# Square-root reciprocity failure in a radical photopolymer resist

An exposure obeys reciprocity when its result depends on the irradiance $I$ and the time $t$ through the dose $E=It$ alone. A resist that hardens by a radical chain reaction breaks this rule if its radicals disappear in pairs: the dose for a fixed conversion then grows as $I^{1/2}$. Six problems derive this law and apply it to an acrylate dry film under laser direct imaging at 405 nm. At each **Predict** mark, stop and write down your answer before reading on.

The following premises hold throughout.

- The light is switched on at $t=0$ and stays constant. Conversion is read at the moment the light is switched off.
- Temperature, rate coefficients and absorption coefficient are constant.
- No inhibitor is present, and nothing diffuses between depths, so each depth reacts on its own.
- Acrylate double bonds are consumed by chain propagation, and the few consumed in starting chains are left out of the model.

The symbols $M$ and $R$ denote the molar concentrations of double bonds and of chain radicals. The conversion is $X=1-M/M_0$, where $M_0$ is the initial value of $M$.

## Problem 1: From light to radicals

Light of vacuum wavelength $\lambda$ has irradiance $I$ at some depth in the film. The Napierian absorption coefficient is $\alpha$, defined by $dI/dz=-\alpha I$, and all of this absorption is due to the photoinitiator. Each absorbed photon yields on average $\phi$ radicals that start chains. Find the molar rate $r_i$ at which chain radicals form per unit volume.

**Predict:** if the irradiance is multiplied by four, by what factor does $r_i$ change?

### Solution

A slab of thickness $dz$ removes the power $\alpha I\,dz$ per unit area from the beam. The absorbed power per unit volume is therefore $\alpha I$.

One mole of photons carries the energy $N_A hc/\lambda$. Dividing the absorbed power density by this energy gives moles of absorbed photons per volume and time. Multiplying by $\phi$ gives

$$r_i=gI,\qquad g=\frac{\phi\,\alpha\,\lambda}{N_A h c}.$$

The rate is proportional to $I$, so the factor is four. The formation of radicals by itself obeys reciprocity: in a time $t$ the light creates $gIt=gE$ moles of radicals per volume, however the dose is divided between irradiance and time. The failure must come from a later step.

## Problem 2: The steady radical concentration

Two chain radicals that meet terminate each other. Let $k_tR^2$ be the rate of such termination events. Write the balance for $R$, and find its steady value $R_s$.

**Predict:** the light now makes radicals four times as fast. Does the steady radical concentration also rise by four?

### Solution

Each event removes two radicals, so

$$\frac{dR}{dt}=gI-2k_tR^2.$$

The factor 2 belongs to this convention. If the loss is written as $k_t'R^2$ instead, then $k_t'=2k_t$.

In the steady state the left side vanishes, and the positive root is

$$R_s=\sqrt{\frac{gI}{2k_t}}.$$

A fourfold irradiance doubles $R_s$. Twice as many radicals meet four times as often, which is enough to balance the fourfold supply.

The mean life of a radical in the steady state is the concentration divided by the loss rate:

$$\tau=\frac{R_s}{2k_tR_s^2}=\frac{1}{2k_tR_s}=\frac{1}{\sqrt{2k_t\,gI}}.$$

A fourfold irradiance halves this life. The extra photons make radicals in proportion, but each radical has less time to add monomer.

## Problem 3: Time and dose for a fixed conversion

Propagation consumes double bonds at the rate $k_pRM$. Take $R=R_s$ from the start of the exposure. Find the time $t_X$ and the dose $E_X$ at which the conversion reaches $X$.

**Predict:** one of the two quantities falls with irradiance and the other rises. Which exponents do you expect?

### Solution

The double bonds obey

$$\frac{dM}{dt}=-k_pR_sM .$$

At a given $M$ the polymerization rate is thus proportional to $I^{1/2}$. With $R_s$ constant, the solution is $M=M_0e^{-k_pR_st}$. Setting $M/M_0=1-X$ and defining

$$\Lambda=\ln\frac{1}{1-X}$$

gives

$$t_X=\frac{\Lambda}{k_pR_s}=\frac{\Lambda}{k_p}\sqrt{\frac{2k_t}{gI}} .$$

The dose is the irradiance times this time:

$$E_X=It_X=\frac{\Lambda}{k_p}\sqrt{\frac{2k_tI}{g}} .$$

Hence $t_X\propto I^{-1/2}$ and $E_X\propto I^{1/2}$. For a fixed conversion the conserved combination is $I\,t_X^2$, whereas reciprocity would conserve $I\,t_X$.

A fourfold irradiance halves the time and doubles the dose.

## Problem 4: Which step sets the exponent?

Suppose that a radical can also be lost alone, for example by becoming trapped in the network, at the rate $k_1R$. Let $\theta$ be the fraction of the total radical loss that occurs in pairs. Find the local dose exponent

$$s=\frac{d\ln E_X}{d\ln I}$$

in the steady state.

**Predict:** what is $s$ when every radical is lost alone?

### Solution

The steady balance is now

$$gI=k_1R_s+2k_tR_s^2,\qquad \theta=\frac{2k_tR_s^2}{k_1R_s+2k_tR_s^2}.$$

Take the logarithmic derivative of the balance with respect to $R_s$:

$$\frac{d\ln I}{d\ln R_s}=\frac{k_1R_s+4k_tR_s^2}{k_1R_s+2k_tR_s^2}=1+\theta .$$

The time is still $t_X=\Lambda/(k_pR_s)$, so $E_X\propto I/R_s$. It follows that

$$s=1-\frac{d\ln R_s}{d\ln I}=1-\frac{1}{1+\theta}=\frac{\theta}{1+\theta}.$$

If every radical is lost alone, $\theta=0$ and $s=0$: reciprocity holds. If all loss occurs in pairs, $\theta=1$ and $s=1/2$, as in Problem 3. 

The relation can be inverted to $\theta=s/(1-s)$. In the steady state of this model, a dose exponent of $1/3$ means that half of the radicals are lost in pairs.

From here on, $k_1=0$ again.

## Problem 5: Starting without radicals

The film contains no radicals when the light is switched on. Solve the balance of Problem 2 with $R(0)=0$, and find the time to conversion $X$ without assuming a steady state.

**Predict:** the radicals need time to build up. Does this delay spoil the square-root law?

### Solution

Let $u=R/R_s$. Since $gI=2k_tR_s^2$, the balance becomes

$$\frac{du}{dt}=2k_tR_s(1-u^2)=\frac{1-u^2}{\tau}.$$

Separating the variables and integrating from $u=0$ gives $\operatorname{artanh}u=t/\tau$, or

$$R(t)=R_s\tanh\frac{t}{\tau}.$$

**Predict:** the next step needs the integral of $R$ over time. Which function has $\tanh$ as its derivative?

It is $\ln\cosh$. Integrating $d\ln M/dt=-k_pR$ therefore yields

$$\ln\frac{M_0}{M}=k_pR_s\tau\,\ln\cosh\frac{t}{\tau}=\frac{k_p}{2k_t}\ln\cosh\frac{t}{\tau},$$

where $R_s\tau=1/(2k_t)$ was used. Set the left side equal to $\Lambda$ and solve for the time:

$$t_X=\tau\,\operatorname{arcosh}\!\left(e^{y}\right),\qquad y=\frac{2k_t\Lambda}{k_p}.$$

The number $y$ contains no irradiance. All dependence on $I$ sits in $\tau\propto I^{-1/2}$, so

$$E_X=\sqrt{\frac{I}{2k_tg}}\;\operatorname{arcosh}\!\left(e^{y}\right)\propto I^{1/2}.$$

The build-up changes the prefactor and leaves the exponent at $1/2$. A brighter exposure is shorter, but its build-up is shorter by the same factor.

To compare the prefactors, write the steady result of Problem 3 as $y\tau$, and use

$$\operatorname{arcosh}(e^y)=y+\ln\!\left(1+\sqrt{1-e^{-2y}}\right).$$

The last logarithm lies between 0 and $\ln 2$ for $y>0$. Starting without radicals thus delays the chosen conversion by at most $\tau\ln2$.

## Problem 6: An acrylate dry film under a laser imager

A laser imager projects a stationary, uniform field at 405 nm onto a model acrylate dry film of thickness $d=$ 25 µm. The exposure is complete when the conversion at the bottom of the film reaches $X=$ 0.2. The irradiance $I_0$ is measured just inside the top surface, and no light returns from the bottom.

The following model parameters are assumed:

| Parameter | Assumed value |
|---|---|
| absorption coefficient $\alpha$ | 100 cm⁻¹ |
| radicals per absorbed photon $\phi$ | 0.5 |
| propagation coefficient $k_p$ | 10 m³ mol⁻¹ s⁻¹ |
| termination coefficient $k_t$ | 1000 m³ mol⁻¹ s⁻¹ |
| initial photoinitiator concentration $S_0$ | 200 mol m⁻³ |

(a) Find the exposure time and the incident dose for $I_0=$ 25, 100 and 400 mW/cm².

(b) An operator finds the correct dose at the lowest irradiance and keeps it at the highest. What conversion results at the bottom?

(c) The laser delivers a fixed power $P=$ 1 W into the film, and optics spread it over a larger or smaller field. How does the area exposed per unit of illumination time depend on $I_0$?

**Predict:** the light weakens on its way down. Does this change the exponent or the prefactor?

### Solution

**(a) Time and dose.** The irradiance at the bottom is $I_0e^{-\alpha d}$. This is the lowest value in the film, so the bottom is the last depth to reach the required conversion. Inserting it into the result of Problem 5 gives

$$t_X=\frac{e^{\alpha d/2}}{\sqrt{2k_tg\,I_0}}\operatorname{arcosh}(e^y),\qquad E_X=I_0t_X=e^{\alpha d/2}\sqrt{\frac{I_0}{2k_tg}}\operatorname{arcosh}(e^y).$$

Absorption changes the prefactor by $e^{\alpha d/2}=$ 1.13 and leaves the exponent alone. The square root also acts on the attenuation: the factor is $e^{\alpha d/2}$ where a reciprocal resist would need $e^{\alpha d}$.

The intermediate values at $I_0=$ 100 mW/cm² are as follows.

- A mole of photons carries 295 kJ.
- Radicals form at the bottom at the rate $gI_0e^{-\alpha d}=$ 13.2 mol m⁻³ s⁻¹.
- Their steady concentration there is $R_s=$ 0.0812 mol m⁻³, and their mean life is $\tau=$ 6.16 ms.
- The conversion sets $\Lambda=$ 0.223 and $y=$ 44.6.

The steady formula of Problem 3 gives 275 ms, and the full formula gives 279 ms. The build-up of radicals adds less than 2 percent to the steady time.

**Predict:** each row of the next table has four times the irradiance of the row above. From the middle row alone, what are the other two times and doses?

| $I_0$ (mW/cm²) | $t_X$ (ms) | $E_X$ (mJ/cm²) |
|---|---|---|
| 25 | 558 | 14.0 |
| 100 | 279 | 27.9 |
| 400 | 140 | 55.8 |

Each step down the table halves the time and doubles the dose.

The premise of constant absorption can be compared with these doses. At the top surface the largest dose deposits $\alpha E_X\lambda/(N_Ahc)=$ 18.9 mol of photons per m³. If every absorbed photon destroyed one initiator molecule, this would be a fraction 0.0945 of $S_0$, which is below one tenth.

**(b) The same dose at a higher irradiance.** The operator keeps the dose 14.0 mJ/cm² and raises the irradiance from 25 to 400 mW/cm². The exposure time falls to 34.9 ms.

**Predict:** will the bottom be converted too much or too little?

The conversion after a time $t$ follows from Problem 5:

$$X=1-\left[\cosh\frac{t}{\tau}\right]^{-k_p/(2k_t)} .$$

With $\tau=$ 3.08 ms at the bottom for the higher irradiance, the result is $X=$ 0.0518, compared with the required 0.2. The film is underexposed although it received the same dose. The time fell by a factor of 16, while the steady radical concentration rose by a factor of 4.

The higher the irradiance, the lower the conversion that a given dose produces at the bottom. The curves show this conversion against the incident dose $I_0t$ for the three irradiances, with $d=$ 25 µm, $\alpha=$ 100 cm⁻¹ and the other model parameters held at their values in the table. The two marked points belong to the operator's dose of 14.0 mJ/cm²: at the lowest irradiance it meets the required conversion, and at the highest it falls well short.

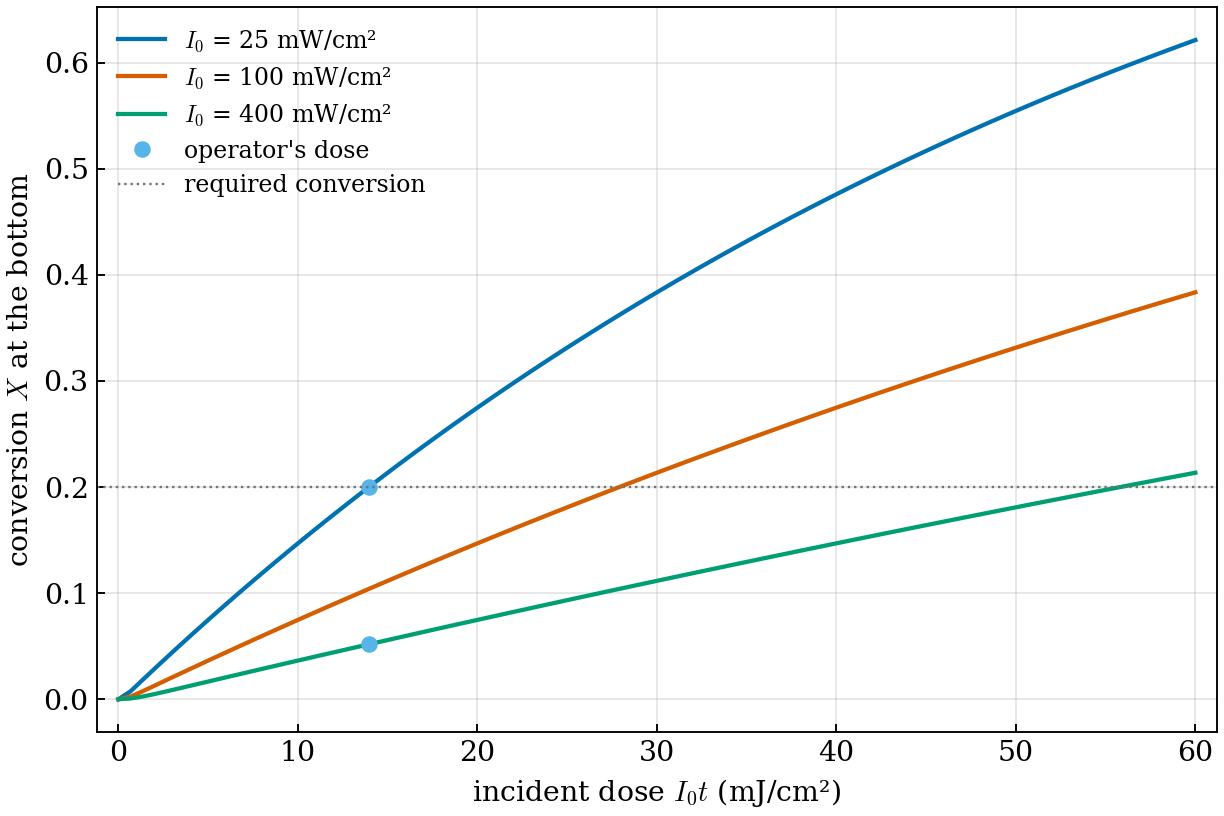

**(c) Writing speed at fixed power.** The field has the area $P/I_0$ and needs the time $t_X$. The area exposed per unit of illumination time is

$$\frac{P}{I_0t_X}=\frac{P}{E_X}\propto I_0^{-1/2}.$$

For the three irradiances this gives 71.7, 35.8 and 17.9 cm²/s. Concentrating the same power into a quarter of the area halves the writing speed. A reciprocal resist would keep it constant.

**Predict:** now the field stays the same and the laser power is multiplied by four. What happens to the writing speed?

The irradiance rises by four, the exposure time halves, and the speed doubles. Under continuous illumination and termination in pairs, a fourfold power buys a twofold speed, because the required dose has grown as $I_0^{1/2}$.